# Lanczos recursion as Gauss quadrature: conserved moments and lower bounds on $\alpha(iu)$ and $C_6$

## Premises and definitions

Atomic units are used, and arithmetic is taken to be free of rounding. The linear response of a system in a finite basis, for a field along one axis, is specified by two real, symmetric, frequency-independent $N\times N$ matrices $A$ and $B$ and by a real, non-zero vector $d$ of dipole matrix elements, which includes any spin factor. Both $A+B$ and $A-B$ are positive definite. The polarisability is defined by

$$
(A-\omega)X+BY=d,\qquad BX+(A+\omega)Y=d,\qquad \alpha(\omega)=d^{T}(X+Y). \tag{1}
$$

With the positive definite square root of $A-B$, set

$$
\Omega=(A-B)^{1/2}(A+B)(A-B)^{1/2},\qquad v=(A-B)^{1/2}d .
$$

The matrix $\Omega$ is symmetric and positive definite, because it is congruent to $A+B$. Call its orthonormal eigenvectors $\xi_n$ and its eigenvalues $\omega_n^2$, with $\omega_n>0$. The oscillator strengths and their moments are

$$
f_n=2(\xi_n^{T}v)^2,\qquad S(k)=\sum_n f_n\,\omega_n^{k}.
$$

The Lanczos recursion starts from $q_1=v/\lVert v\rVert$, with $q_0=0$ and $b_0=0$. Step $j$ is

$$
a_j=q_j^{T}\Omega q_j,\qquad b_j\,q_{j+1}=\Omega q_j-a_jq_j-b_{j-1}q_{j-1}, \tag{2}
$$

where $b_j\ge 0$ is the norm of the right-hand side. The recursion ends at the first index $M$ with $b_M=0$, and we put $q_{M+1}=0$.

For $m\le M$, let $T_m$ be the symmetric tridiagonal matrix with diagonal $a_1,\dots,a_m$ and off-diagonal $b_1,\dots,b_{m-1}$. Write $w_k^2$ for its eigenvalues, with $w_k>0$, and $t_k$ for its orthonormal eigenvectors; $e_j$ denotes the $j$th unit vector. The $m$-step strengths, moments and polarisability are

$$
F_k=S(0)\,(e_1^{T}t_k)^2,\qquad S_m(l)=\sum_{k=1}^{m}F_k\,w_k^{\,l},
$$

$$
\alpha_m(\omega)=S(0)\,e_1^{T}(T_m-\omega^2)^{-1}e_1=\sum_{k=1}^{m}\frac{F_k}{w_k^2-\omega^2}. \tag{3}
$$

Two abbreviations are used:

$$
\gamma_m=S(0)\,b_1^2\cdots b_m^2,\qquad D_m(u)=\det(T_m+u^2),
$$

with $\gamma_0=S(0)$ and $D_0=1$.

## Statement

Under these premises the following holds for $1\le m\le M$ and real $u\ge0$.

**(a) Moments.** The nodes $w_k^2$ and weights $F_k$ form the $m$-point Gauss rule for the distribution that has weight $f_n$ at $\omega_n^2$. The rule keeps $2m$ even moments and falls short of the next by $\gamma_m$:

$$
S_m(2j)=S(2j)\quad(j=0,1,\dots,2m-1),\qquad S(4m)-S_m(4m)=\gamma_m . \tag{4}
$$

Thus $S(0),S(2),\dots,S(4m-2)$ are reproduced.

**(b) Total oscillator strength.** From the first step on,

$$
\sum_k F_k=S(0)=2\,d^{T}(A-B)\,d .
$$

**(c) Polarisability at imaginary frequency.** The approximation is a sum of positive terms,

$$
\alpha_m(iu)=\sum_{j=0}^{m-1}\frac{\gamma_j}{D_j(u)\,D_{j+1}(u)}, \tag{5}
$$

and it rises to the polarisability of the basis:

$$
0<\alpha_1(iu)<\alpha_2(iu)<\dots<\alpha_M(iu)=\alpha(iu). \tag{6}
$$

For $u>0$ the remaining error is bounded by quantities known after $m$ steps:

$$
\alpha(iu)\le\bar\alpha_m(iu)\equiv\alpha_m(iu)+\frac{\gamma_m}{u^2D_m(u)^2}. \tag{7}
$$

**(d) Dispersion coefficient.** For two isotropic systems that satisfy the premises, treated with $m$ and $m'$ steps, the coefficient $C_6^{(m,m')}$ formed from the two approximate polarisabilities is a lower bound to $C_6$. It rises strictly with $m$ and with $m'$, and it equals $C_6$ when both recursions have ended.

The quantities $S(k)$, $\alpha$ and $C_6$ that are reproduced or bounded are those of the given $A$, $B$ and $d$, that is, of the basis.

## Proof

### 1. The polarisability as an average over the spectrum

The sum and the difference of the two response equations in (1) are

$$
(A+B)(X+Y)-\omega(X-Y)=2d,\qquad (A-B)(X-Y)=\omega(X+Y).
$$

Eliminating $X-Y$ gives

$$
\left[(A+B)-\omega^2(A-B)^{-1}\right](X+Y)=2d .
$$

The bracket equals $(A-B)^{-1/2}(\Omega-\omega^2)(A-B)^{-1/2}$. Inverting it and multiplying by $d^T$ yields

$$
\alpha(\omega)=2\,v^{T}(\Omega-\omega^2)^{-1}v=\sum_n\frac{f_n}{\omega_n^2-\omega^2}. \tag{8}
$$

Completeness of the $\xi_n$ gives $S(0)=2v^Tv=2d^T(A-B)d$. Completeness of the $t_k$ gives $\sum_kF_k=S(0)\,e_1^Te_1=S(0)$. This proves (b).

For a function $g(x)$ of the squared frequency $x$, define

$$
\langle g\rangle=\sum_nf_n\,g(\omega_n^2)=S(0)\,q_1^{T}g(\Omega)\,q_1,
$$

$$
\langle g\rangle_m=\sum_kF_k\,g(w_k^2)=S(0)\,e_1^{T}g(T_m)\,e_1 .
$$

The choice $g=x^j$ gives $S(2j)$ and $S_m(2j)$. The choice $g=1/(x+u^2)$ gives $\alpha(iu)$ and $\alpha_m(iu)$.

### 2. Orthogonal vectors and orthogonal polynomials

Suppose that $q_1,\dots,q_j$ are orthonormal. For $k<j$, the symmetry of $\Omega$ and step $k$ of (2) give

$$
q_k^{T}\Omega q_j=(\Omega q_k)^{T}q_j=b_k\,\delta_{k+1,j}.
$$

The right-hand side of (2) is therefore orthogonal to every $q_k$ with $k<j$, and it is orthogonal to $q_j$ by the choice of $a_j$. By induction $q_1,\dots,q_M$ are orthonormal, so $M\le N$.

Collect the first $m$ vectors as the columns of $Q_m$. Then (2) reads

$$
\Omega Q_m=Q_mT_m+b_m\,q_{m+1}e_m^{T},\qquad Q_m^{T}Q_m=1,\qquad Q_m^{T}\Omega Q_m=T_m. \tag{9}
$$

The last relation shows that $T_m$ is positive definite. Its eigenvalues can thus be written as $w_k^2$, and $D_m(u)>0$.

Let $p_j(x)=\det(x-T_j)$, a polynomial of degree $j$ with leading coefficient 1. Expansion along the last row gives

$$
p_j=(x-a_j)\,p_{j-1}-b_{j-1}^2\,p_{j-2},\qquad p_0=1,\quad p_{-1}=0 .
$$

Since $p_j(-u^2)=(-1)^jD_j(u)$, the determinants in (5) follow from

$$
D_j=(a_j+u^2)\,D_{j-1}-b_{j-1}^2\,D_{j-2}. \tag{10}
$$

Comparing the recurrence for $p_j$ with (2) shows by induction that

$$
p_j(\Omega)\,q_1=b_1\cdots b_j\,q_{j+1},\qquad\text{hence}\qquad\langle p_j\,p_k\rangle=\gamma_j\,\delta_{jk}. \tag{11}
$$

The $p_j$ are therefore the orthogonal polynomials of the oscillator-strength distribution, and the nodes $w_k^2$ are the zeros of $p_m$.

The index $M$ equals the number of distinct frequencies that carry non-zero strength. Indeed, $\langle p_M^2\rangle=\gamma_M=0$ forces $p_M$ to vanish at the square of each such frequency, so there are at most $M$ of them. Conversely, the $M$ orthonormal vectors lie in the span of the non-zero projections of $v$ on the eigenspaces of $\Omega$, so there are at least $M$.

### 3. The moments

Because $T_m$ is tridiagonal, the components of $T_m^ke_1$ beyond the first $k+1$ vanish. In particular $e_m^TT_m^ke_1=0$ for $k\le m-2$. Apply the first relation of (9) repeatedly, starting from $q_1=Q_me_1$. The term in $q_{m+1}$ drops out of the first $m-1$ applications, which leaves

$$
\Omega^kq_1=Q_mT_m^ke_1\qquad(0\le k\le m-1).
$$

For $0\le k,l\le m-1$, the other two relations of (9) then give

$$
q_1^{T}\Omega^{k+l}q_1=e_1^{T}T_m^{k+l}e_1,
$$

$$
q_1^{T}\Omega^{k+l+1}q_1=e_1^{T}T_m^{k}\,(Q_m^{T}\Omega Q_m)\,T_m^{l}e_1=e_1^{T}T_m^{k+l+1}e_1 .
$$

The exponents cover $0,1,\dots,2m-1$. By linearity,

$$
\langle g\rangle_m=\langle g\rangle\quad\text{for every polynomial }g\text{ of degree at most }2m-1. \tag{12}
$$

In a tridiagonal matrix with non-zero off-diagonal elements, the eigenvalue equation fixes each component of an eigenvector in turn from the first component. The first component is therefore non-zero and each eigenvalue is simple. The rule thus has $m$ distinct nodes and positive weights, and (12) is the defining property of the $m$-point Gauss rule.

For the next moment, apply (12) to $x^{2m}-p_m^2$, whose degree is at most $2m-1$. Since $p_m$ vanishes at the nodes, $\langle p_m^2\rangle_m=0$, and

$$
S(4m)-S_m(4m)=\langle p_m^2\rangle-\langle p_m^2\rangle_m=\gamma_m .
$$

This completes (a).

### 4. The sign and size of the error

Define

$$
\rho(x)=\frac{1}{x+u^2}\left[1-\frac{p_m(x)^2}{D_m(u)^2}\right].
$$

The bracket is a polynomial of degree $2m$ that vanishes at $x=-u^2$, so $\rho$ is a polynomial of degree $2m-1$. Rearranged, the definition reads

$$
\frac{1}{x+u^2}=\rho(x)+\frac{p_m(x)^2}{D_m(u)^2\,(x+u^2)}. \tag{13}
$$

The last term vanishes at the $m$ nodes. With (12) this gives $\alpha_m(iu)=\langle\rho\rangle_m=\langle\rho\rangle$. Taking $\langle\cdot\rangle$ of (13) therefore yields

$$
\alpha(iu)-\alpha_m(iu)=\frac{1}{D_m(u)^2}\sum_n\frac{f_n\,p_m(\omega_n^2)^2}{\omega_n^2+u^2}. \tag{14}
$$

No term of this sum is negative, and by (11) the numerators add up to $\gamma_m$. The error is thus positive for $m<M$ and zero for $m=M$. For $u>0$, replacing each denominator $\omega_n^2+u^2$ by the smaller $u^2$ gives (7).

### 5. Monotonic rise

Let $m<M$ and apply the $(m+1)$-point rule to (13). That rule also satisfies $\langle\rho\rangle_{m+1}=\langle\rho\rangle=\alpha_m(iu)$, so

$$
\alpha_{m+1}(iu)-\alpha_m(iu)=\frac{S(0)}{D_m^2}\;e_1^{T}\,p_m(T_{m+1})\,(T_{m+1}+u^2)^{-1}\,p_m(T_{m+1})\,e_1 .
$$

The unit vectors obey the recursion (2) with $T_{m+1}$ in place of $\Omega$. As in (11), it follows that $p_m(T_{m+1})e_1=b_1\cdots b_m\,e_{m+1}$. By Cramer's rule, the last diagonal element of $(T_{m+1}+u^2)^{-1}$ is $D_m/D_{m+1}$. Hence

$$
\alpha_{m+1}(iu)-\alpha_m(iu)=\frac{\gamma_m}{D_m(u)\,D_{m+1}(u)}>0 .
$$

Adding these increments to $\alpha_1(iu)=S(0)/(a_1+u^2)=\gamma_0/(D_0D_1)$ gives (5). Together with (14), this proves (6) and completes (c).

### 6. The dispersion coefficient

For two isotropic systems at a large separation $R$, the non-retarded second-order dipole interaction is $-C_6/R^6$. With primes marking the second system, the Casimir–Polder formula and its Lanczos counterpart are

$$
C_6=\frac{3}{\pi}\int_0^\infty\alpha(iu)\,\alpha'(iu)\,du,\qquad C_6^{(m,m')}=\frac{3}{\pi}\int_0^\infty\alpha_m(iu)\,\alpha'_{m'}(iu)\,du. \tag{15}
$$

By (3) and (8), both integrands are finite at $u=0$ and fall as $u^{-4}$, so the integrals converge. Their difference is

$$
\alpha\,\alpha'-\alpha_m\,\alpha'_{m'}=(\alpha-\alpha_m)\,\alpha'+\alpha_m\,(\alpha'-\alpha'_{m'}).
$$

By (6) this is non-negative, and it vanishes when both recursions have ended. A further step on either system raises one positive factor of the integrand at every $u$, and so raises $C_6^{(m,m')}$. This proves (d).

The integral

$$
\int_0^\infty\frac{du}{(w^2+u^2)(w'^2+u^2)}=\frac{\pi}{2ww'(w+w')}
$$

turns the bound into a finite sum:

$$
C_6^{(m,m')}=\frac32\sum_{k=1}^{m}\sum_{l=1}^{m'}\frac{F_k\,F'_l}{w_k\,w'_l\,(w_k+w'_l)}.
$$

After one step, $F_1=S(0)$ and $w_1^2=a_1=S(2)/S(0)$. The first bounds, the second of them for two identical systems, are therefore

$$
\alpha(0)\ge\frac{S(0)^2}{S(2)},\qquad C_6\ge\frac34\,\frac{S(0)^{7/2}}{S(2)^{3/2}}.
$$

## Illustration: the hydrogen atom in a Sturmian basis

Take the non-relativistic hydrogen atom with a fixed nucleus, Hamiltonian $H$, ground state $\psi_0=e^{-r}/\sqrt\pi$ and energy $E_0=-1/2$. For a field along $z$, first-order perturbation theory has the form (1) with $B=0$. Here $A$ is the matrix of $H-E_0$ in an orthonormal set of $p_z$ functions, and $d$ holds the components of $z\psi_0$.

Use the functions $\chi_\nu(r)\,Y_{10}/r$, where the Coulomb Sturmians of exponent 1 are

$$
\chi_\nu(r)=\sqrt{\frac{(\nu-1)!}{(\nu+2)!}}\;(2r)^2e^{-r}L^{(3)}_{\nu-1}(2r),\qquad\nu=1,\dots,N,
$$

and $L^{(3)}_{\nu-1}$ is the generalised Laguerre polynomial of degree $\nu-1$. Laguerre's differential equation and orthogonality relation give

$$
\left(-\frac12\frac{d^2}{dr^2}+\frac1{r^2}+\frac12\right)\chi_\nu=\frac{\nu+1}{r}\,\chi_\nu,\qquad\int_0^\infty\frac{\chi_\nu\chi_\mu}{r}\,dr=\delta_{\nu\mu}.
$$

Adding the potential $-1/r$ shows that the matrix $K$ of $H-E_0$ is diagonal. The three-term recurrence of the Laguerre polynomials makes the overlap matrix $O$ tridiagonal:

$$
K_{\nu\mu}=\nu\,\delta_{\nu\mu},\qquad O_{\nu\nu}=\nu+1,\qquad O_{\nu,\nu+1}=-\tfrac12\sqrt{\nu(\nu+3)} .
$$

The radial function of $z\psi_0$ is $2r^2e^{-r}/\sqrt3=\chi_1/\sqrt2$. Symmetric orthonormalisation therefore gives $A=O^{-1/2}KO^{-1/2}$ and $d=O^{1/2}e_1/\sqrt2$, with $\Omega=A^2$ and $v=A^{1/2}d$.

Put $W=K^{1/2}O^{-1/2}$, so that $A=W^TW$. The matrix $U=WA^{-1/2}$ is orthogonal, and transforming with it leaves all $a_j$ and $b_j$ unchanged. Since $UAU^T=WW^T$ and $Uv=Wd$,

$$
U\Omega U^{T}=G^{-2},\qquad Uv=\frac{e_1}{\sqrt2},\qquad G=K^{-1/2}OK^{-1/2},
$$

where $G$ is positive definite and tridiagonal, with

$$
G_{\nu\nu}=\frac{\nu+1}{\nu},\qquad G_{\nu,\nu+1}=-\frac12\sqrt{\frac{\nu+3}{\nu+1}} .
$$

It follows that $S(0)=1$ for every $N$, and that $\alpha(0)=e_1^TG^2e_1=4+\tfrac12=\tfrac92$ for $N\ge2$. The tridiagonal argument of Section 3, applied to $G$, shows that all $N$ frequencies are distinct and carry strength, so $M=N$.

Take $N=6$ and run (2) on $G^{-2}$ from $e_1$. The moments, in atomic units, are:

| $m$ | $S_m(0)$ | $S_m(2)$ | $S_m(4)$ | $S_m(6)$ | $S_m(8)$ |
|---|---|---|---|---|---|
| 1 | 1.0000 | 0.81746 | 0.66824 | 0.54626 | 0.44655 |
| 2 | 1.0000 | 0.81746 | 9.4231 | 220.92 | 5281.4 |
| 3 | 1.0000 | 0.81746 | 9.4231 | 220.92 | 5503.0 |
| basis | 1.0000 | 0.81746 | 9.4231 | 220.92 | 5503.0 |

One step keeps the moments through $S(2)$ and misses $S(4)$ by $\gamma_1$ = 8.755. Two steps keep them through $S(6)$ and miss $S(8)$ by $\gamma_2$ = 221.6, as (4) requires.

The next table lists the polarisability from (5) and (10) at zero frequency and at $u_0$ = 0.5, the upper bound (7), and the coefficient (15) for two hydrogen atoms, all in atomic units. The last row comes from diagonalising $G$ and using (8).

| $m$ | $\alpha_m(0)$ | $\alpha_m(iu_0)$ | $\bar\alpha_m(iu_0)$ | $C_6^{(m,m)}$ |
|---|---|---|---|---|
| 1 | 1.22330 | 0.936803 | 31.669689 | 1.01476 |
| 2 | 2.24470 | 1.429792 | 4.632121 | 2.50340 |
| 3 | 3.52115 | 1.797352 | 2.152714 | 4.75963 |
| 4 | 4.30447 | 1.897728 | 1.915175 | 6.18279 |
| 5 | 4.48940 | 1.905286 | 1.905479 | 6.48427 |
| 6 | 4.50000 | 1.905389 | 1.905389 | 6.49903 |
| basis | 4.50000 | 1.905389 | – | 6.49903 |

The two middle columns enclose the basis value of $\alpha(iu_0)$ at every step. The lower bound on $C_6$ reaches 15.6 % of the basis value after one step, 38.5 % after two and 73.2 % after three. All three lower bounds rise with each step and meet the basis values at $m=M=6$.

The plot below shows $\alpha_m(iu)$ for the first four steps together with $\alpha(iu)$ of the basis with $N=6$, and marks the frequency $u_0$ of the table. Each step raises the curve at every $u$ without crossing the basis result, so the area under its square, which gives $C_6^{(m,m)}$, also rises from below. The error is largest at $u=0$, as (14) implies, and dies away at large $u$, where all curves approach $S(0)/u^2$.

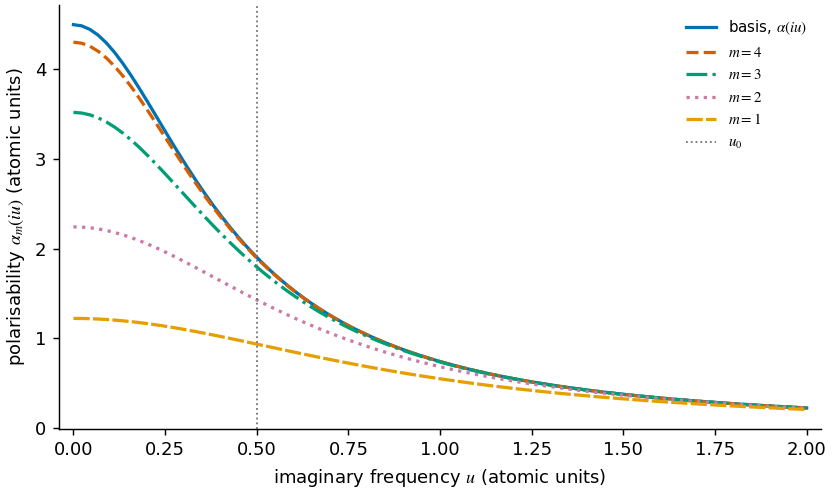

